Hi Leila,

Leave the 3° pointing error alone for the run that aims at a mean infidelity of 0.01. Fix it before the one that aims at 0.001.

The map below is calculated for $N$ pure, identical spin-½ copies whose common direction is uniformly random, measured jointly in the optimal way. Your pointing error enters as a tilt $\delta$: every reported direction lands that far from the best guess for its outcome, no matter to which side. The mean infidelity is then

$$1-F=\frac{1}{N+2}+\frac{N}{N+2}\,\sin^2\frac{\delta}{2}.$$

The first term is the quantum limit, and the second is what the tilt adds. Each solid curve holds the total at the value written on it. On the dashed line the two terms are equal.

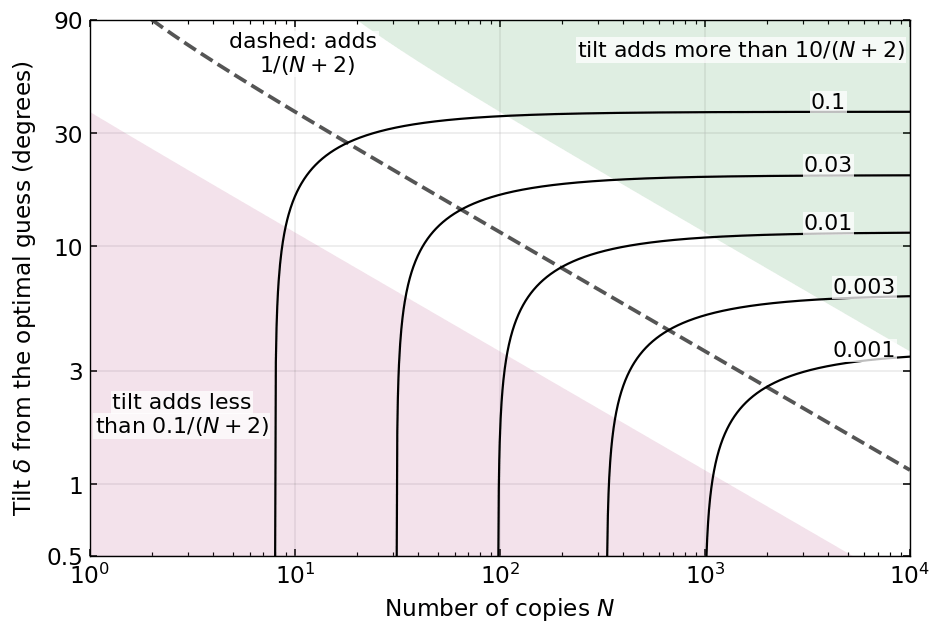

Start with the 0.01 curve. At 3° it is still almost vertical and lies in the pink region, so the tilt costs you hardly any extra copies. The dashed line shows why. Its height is close to $2/\sqrt N$ radians, which is also the rms angle between an optimal guess and the true direction. At $N=100$ that is about 11°. For small angles infidelity grows as the angle squared, so your 3° adds only $(3/11)^2\approx 0.07$ of the unavoidable part.

Now follow the 3° grid line to the right until it meets the 0.001 curve, and compare that $N$ with the one where the same curve reaches the bottom axis. The ratio is what you would pay in copies for not correcting the error.

You would also have little margin. With unlimited copies the first term vanishes and $\sin^2(\delta/2)$ remains, so the 0.001 curve can never rise above 3.6°. If the pointing error grows from 3° to 4°, no number of copies will reach the target.

Pointing to within 1° is enough for that run. There the 0.001 curve is back in the pink, and the tilt adds less than a tenth of the quantum limit. Going well below 1° would gain you almost nothing at this target.

If you change the plan later, scale the tolerance as $1/\sqrt N$: a hundred times more copies calls for ten times better pointing. A tilt of just under 4° shows how much is at stake, since it goes from the edge of the pink at $N=100$ to the edge of the green at $N=10^4$.

Best,
Mateo